\section*{Diameter response in pedestal growth of a germanium fibre}

I want two things from one volume balance: the fibre radius that a given pair of speeds produces, and the fraction of a periodic feed disturbance that ends up in the fibre. A germanium pedestal is pushed upward into a molten zone, and a thinner germanium fibre is pulled upward out of it.

\subsection*{Premises and conventions}

I measure height $z$ upward in the laboratory frame. The pedestal melts at the plane $z=0$ and the fibre solidifies at the plane $z=h$. My premises are these.

\begin{enumerate}
\item Both fronts are flat and stay at their heights, so the zone height $h$ is constant.
\item Solid and melt have the same constant density $\rho$, and no material is lost from the zone.
\item The pedestal has cross-section $A_p=\pi R_p^2$ and moves upward at speed $v_p$. The fibre moves upward at the constant speed $v_c$.
\item At each instant the melt is counted as a cylinder whose cross-section equals that of the fibre then being formed, $A(t)=\pi R_c(t)^2$. The melt volume is therefore $hA(t)$.
\end{enumerate}

The fourth premise ties the stored volume to the fibre area. It leaves $A$ as the one unknown function of time.

I call the volume of pedestal melted per unit time the feed rate, $q(t)=v_pA_p$. It may vary because the speed varies or because the pedestal cross-section arriving at $z=0$ varies. An amplitude is half the distance from crest to trough, and a relative amplitude is an amplitude divided by the mean of its quantity.

\subsection*{The balance}

I take the space between the two fronts as a control volume. Since the lower front is at rest, the solid that crosses it in a time $dt$ is a slab of thickness $v_p\,dt$ and area $A_p$. Its mass is $\rho q\,dt$. Since the upper front is at rest too, the solid that leaves in the same time has thickness $v_c\,dt$ and area $A$, hence mass $\rho v_cA\,dt$. The mass held between the fronts is $\rho hA$. Conservation of mass gives
\begin{equation}
\frac{d}{dt}\left(\rho hA\right)=\rho q-\rho v_cA .
\label{mass}
\end{equation}
Both $\rho$ and $h$ are constant. I divide by $\rho v_c$ and obtain
\begin{equation}
\tau\frac{dA}{dt}+A=\frac{q(t)}{v_c},\qquad \tau=\frac{h}{v_c}.
\label{ode}
\end{equation}
The time $\tau$ is the time in which the fibre advances by one zone height.

\subsection*{Steady growth}

With a constant feed rate $q_0=v_pA_p$ and a constant area $A_0$, the derivative in (\ref{ode}) vanishes, so $v_cA_0=v_pA_p$. Inserting the circular areas and taking the positive root gives
\begin{equation}
\frac{R_c}{R_p}=\sqrt{\frac{v_p}{v_c}} .
\label{steady}
\end{equation}
The zone height has dropped out: it sets how much melt is stored, and in steady growth the store does not change.

I also need to know that growth approaches this state. Let the area be $A_i$ at $t=0$ while the feed rate stays at $q_0$. The difference $A-A_0$ then obeys $\tau\,d(A-A_0)/dt=-(A-A_0)$, so
\begin{equation}
A(t)=A_0+(A_i-A_0)\,e^{-t/\tau}.
\label{relax}
\end{equation}
The exponent is negative for any positive $v_c$ and $h$. Under the stated premises the steady area is therefore stable, and an initial error falls by a factor $e$ while one zone height of fibre is grown.

\subsection*{Where the equal densities enter}

To see what the second premise does, I relax it for a moment. Let both solids have density $\rho_s$ and the melt density $\rho_m$. The stored mass becomes $\rho_mhA$, while both fluxes carry $\rho_s$:
\begin{equation}
\rho_mh\frac{dA}{dt}=\rho_s\left(q-v_cA\right).
\label{dens}
\end{equation}
Setting the derivative to zero gives (\ref{steady}) again, so the radius ratio needs equal densities of the two solids but not of solid and melt. The relaxation time changes to $\rho_mh/(\rho_sv_c)$. Equal densities therefore matter for the dynamic part of the result. I restore $\rho_m=\rho_s=\rho$ from here on.

\subsection*{A sinusoidal feed}

Now let the feed rate vary about its mean,
\begin{equation}
q(t)=q_0\left(1+\varepsilon\cos\omega t\right),\qquad 0<\varepsilon<1,
\label{feed}
\end{equation}
and write $A=A_0(1+a)$ with $A_0=q_0/v_c$. Equation (\ref{ode}) is linear in $A$, so the constant parts cancel and what remains is
\begin{equation}
\tau\frac{da}{dt}+a=\varepsilon\cos\omega t .
\label{aode}
\end{equation}
No expansion in $\varepsilon$ has been made. With the dimensionless time $\theta=t/\tau$ and the dimensionless frequency $x=\omega\tau=\omega h/v_c$, multiplication by $e^{\theta}$ turns the left side into a derivative:
\begin{equation}
\frac{d}{d\theta}\left(e^{\theta}a\right)=\varepsilon e^{\theta}\cos x\theta .
\label{intfac}
\end{equation}
Integrating from $0$ to $\theta$ requires
\begin{equation}
J=\int_0^{\theta}e^{s}\cos xs\,ds .
\label{Jdef}
\end{equation}
I integrate by parts twice. The first step gives $J=e^{\theta}\cos x\theta-1+x\int_0^{\theta}e^{s}\sin xs\,ds$. The second gives $\int_0^{\theta}e^{s}\sin xs\,ds=e^{\theta}\sin x\theta-xJ$. Collecting the terms in $J$ yields
\begin{equation}
J=\frac{e^{\theta}\left(\cos x\theta+x\sin x\theta\right)-1}{1+x^2}.
\label{J}
\end{equation}
The solution of (\ref{aode}) is therefore
\begin{equation}
a=\left[a(0)-\frac{\varepsilon}{1+x^2}\right]e^{-\theta}
+\varepsilon\,\frac{\cos x\theta+x\sin x\theta}{1+x^2}.
\label{full}
\end{equation}
The first term depends on how growth began and decays with the time constant $\tau$. The second repeats with the period of the feed, and it is the response I am after.

To read off its amplitude I define an angle $\varphi$ between $0$ and $\pi/2$ by $\tan\varphi=x$. Then $\cos\varphi=1/\sqrt{1+x^2}$ and $\sin\varphi=x/\sqrt{1+x^2}$, so
\begin{equation}
\cos x\theta+x\sin x\theta=\sqrt{1+x^2}\,\cos(x\theta-\varphi).
\label{angle}
\end{equation}
Since $x\theta=\omega t$, the periodic response is
\begin{equation}
a(t)=\varepsilon G\cos(\omega t-\varphi),\qquad
G=\frac{1}{\sqrt{1+(\omega h/v_c)^2}},\qquad
\tan\varphi=\frac{\omega h}{v_c}.
\label{gain}
\end{equation}
This is the dynamic result. A relative feed amplitude $\varepsilon$ reaches the fibre area as the relative amplitude $\varepsilon G$. The reference for the reduction is the slow limit $\omega\to0$, in which $G\to1$ and the area follows (\ref{steady}) from moment to moment. For $\omega h/v_c\to\infty$ the product $G\,\omega h/v_c$ tends to 1, so the response falls as $v_c/(\omega h)$.

The dimensionless frequency $\omega h/v_c$, the only quantity on which $G$ depends, is varied in the figure, which compares the full $G$ with the slow limit 1 below $\omega h/v_c=1$ and the fast limit $v_c/(\omega h)$ above it. The full result joins the two limits smoothly and lies farthest below them where they meet, at $\omega h/v_c=1$, with $G=1/\sqrt2$.

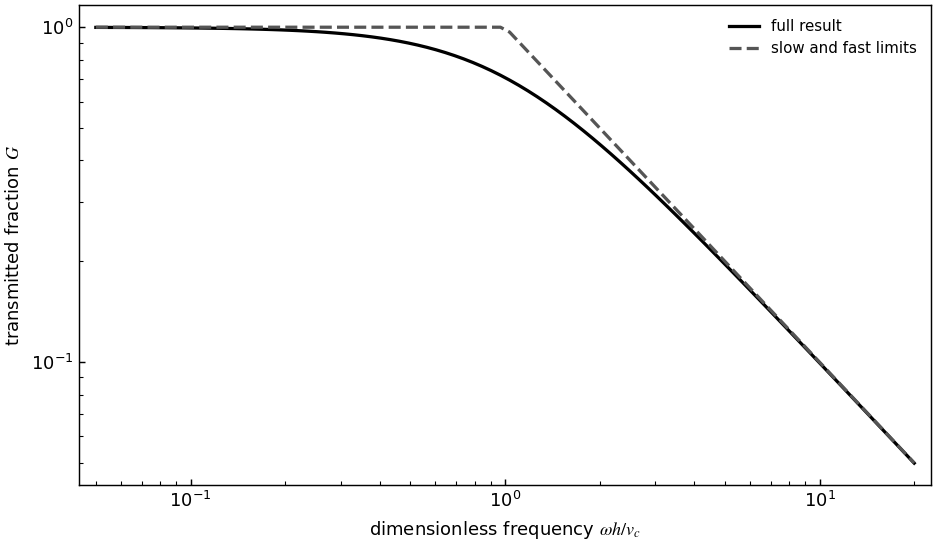

\subsection*{A second reading of the factor}

I can check (\ref{gain}) without the integral. In (\ref{aode}) the feed variation is shared between two uses. The term $a$ is the extra volume carried away by the fibre, with amplitude $\varepsilon G$. The term $\tau\,da/dt$ is the extra volume going into the melt, with amplitude $x\varepsilon G$. One is a cosine and the other a sine of the same argument, so they are a quarter period apart and their squared amplitudes add:
\begin{equation}
\varepsilon^2=(\varepsilon G)^2+(x\varepsilon G)^2 .
\label{pyth}
\end{equation}
Solving for $G$ returns $1/\sqrt{1+x^2}$. The reduction is thus due to storage: the melt takes up volume while the fibre area rises and gives it back while the area falls. Over a full period the storage term averages to zero, and the mean fibre area remains $A_0$.

\subsection*{The same result along the fibre}

The disturbance is frozen into the solid, so I also want it as a function of length. Let $\ell=v_ct$ be the length grown by time $t$. Then $\tau\,d/dt=h\,d/d\ell$, and (\ref{ode}) becomes
\begin{equation}
h\frac{dA}{d\ell}+A=A_q(\ell),\qquad A_q=\frac{q}{v_c}.
\label{length}
\end{equation}
Here $A_q$ is the area that the momentary feed rate would produce in steady growth. For a bounded feed history that reaches far back, the integrating factor $e^{\ell/h}$ gives
\begin{equation}
A(\ell)=\frac1h\int_0^{\infty}e^{-s/h}A_q(\ell-s)\,ds .
\label{memory}
\end{equation}
The weight $e^{-s/h}/h$ is positive and integrates to 1, so the fibre area is a weighted mean of earlier values of $A_q$. The mean distance over which it looks back is
\begin{equation}
\frac1h\int_0^\infty s\,e^{-s/h}\,ds=h .
\label{meanlength}
\end{equation}
The zone height is the memory length of the process.

A feed disturbance of angular frequency $\omega$ leaves ripples of wavelength $\lambda=2\pi v_c/\omega$ on the fibre. Hence $\omega h/v_c=2\pi h/\lambda$, and
\begin{equation}
G=\frac{1}{\sqrt{1+(2\pi h/\lambda)^2}} .
\label{wavelength}
\end{equation}
Ripples long compared with $2\pi h$ pass into the fibre with $G$ near 1, while ripples short compared with $2\pi h$ are suppressed in proportion to their wavelength.

\subsection*{From area to radius}

A diameter gauge reads $2R_c$, so I convert. Let $R_0$ be the radius belonging to $A_0$. From $A=\pi R_c^2$ I have $R_c/R_0=\sqrt{1+a}$. The identity
\begin{equation}
\frac a2-\left(\sqrt{1+a}-1\right)=\frac12\left(\sqrt{1+a}-1\right)^2
\label{root}
\end{equation}
follows by writing $a=(\sqrt{1+a})^2-1$ on the left. Its right side is of second order in $a$. To first order, therefore,
\begin{equation}
\frac{R_c-R_0}{R_0}=\frac{\varepsilon G}{2}\cos(\omega t-\varphi).
\label{radius}
\end{equation}
This is the step that needs a small disturbance. The area result (\ref{gain}) holds for any $\varepsilon$ below 1 within the premises.

The origin of the feed disturbance decides what $\varepsilon$ means. If the feed speed varies as $v_p(1+\varepsilon\cos\omega t)$ at constant $A_p$, then (\ref{feed}) applies as written. If instead the speed is constant and the pedestal radius arriving at the lower front varies as $R_p(1+\eta\cos\omega t)$, the feed rate is proportional to the square of the bracket, and
\begin{equation}
(1+\eta\cos\omega t)^2=1+2\eta\cos\omega t+\eta^2\cos^2\omega t .
\label{square}
\end{equation}
To first order in $\eta$ this means $\varepsilon=2\eta$. By (\ref{radius}) the fibre radius then has relative amplitude $\eta G$. The two factors of 2 cancel, and $G$ also gives the transfer from pedestal radius to fibre radius.

A ripple of wavelength $\lambda_p$ on the pedestal arrives with $\omega=2\pi v_p/\lambda_p$. With (\ref{steady}) for the mean radii,
\begin{equation}
\frac{\omega h}{v_c}=\frac{2\pi h}{\lambda_p}\,\frac{v_p}{v_c}
=\frac{2\pi h}{\lambda_p}\left(\frac{R_0}{R_p}\right)^2 .
\label{pedestal}
\end{equation}
A stronger reduction in radius at fixed $h$ and $\lambda_p$ makes this number smaller and $G$ larger. The reason is that drawing stretches the ripple to $\lambda=\lambda_pv_c/v_p$, while the memory length stays at $h$.

\subsection*{Numerical illustration}

I take a germanium pedestal of diameter 2 mm, fed at a mean speed of 0.02 mm/s, with the fibre pulled at 0.08 mm/s. The zone height is an assumed 1.5 mm. The feed speed varies sinusoidally with relative amplitude 0.05 and period 60 s. The equations contain no further property of germanium once equal densities are assumed, so the numbers below are those of the model.

Equation (\ref{steady}) gives a mean fibre diameter of 1.00 mm. The time constant is $\tau=h/v_c=$ 18.8 s, and the dimensionless frequency is
\begin{equation}
\frac{\omega h}{v_c}=1.96.
\label{numx}
\end{equation}
From (\ref{gain}) the transmitted fraction is
\begin{equation}
G=0.454.
\label{numG}
\end{equation}
The relative amplitude of the fibre area is then $\varepsilon G=$ 0.0227. By (\ref{radius}) the diameter amplitude is 0.0113 mm. A feed disturbance of the same size but very long period would give 0.0250 mm to the same order.

The area lags the feed by $\varphi=$ 63.0 degrees, which is a delay of 10.5 s. The ripples on the fibre have a wavelength of 4.80 mm, and each thickest point lies 0.840 mm of growth after the point that was solidifying when the feed speed peaked.

Finally I check the first-order step from area to diameter. Taking the square root in full, the diameter rises by 0.01128 mm above its mean-area value and falls by 0.01141 mm below it. Both differ from the first-order amplitude by less than 1\,\%. With these inputs the fibre therefore carries a diameter ripple of amplitude 0.0113 mm on a mean diameter of 1.00 mm.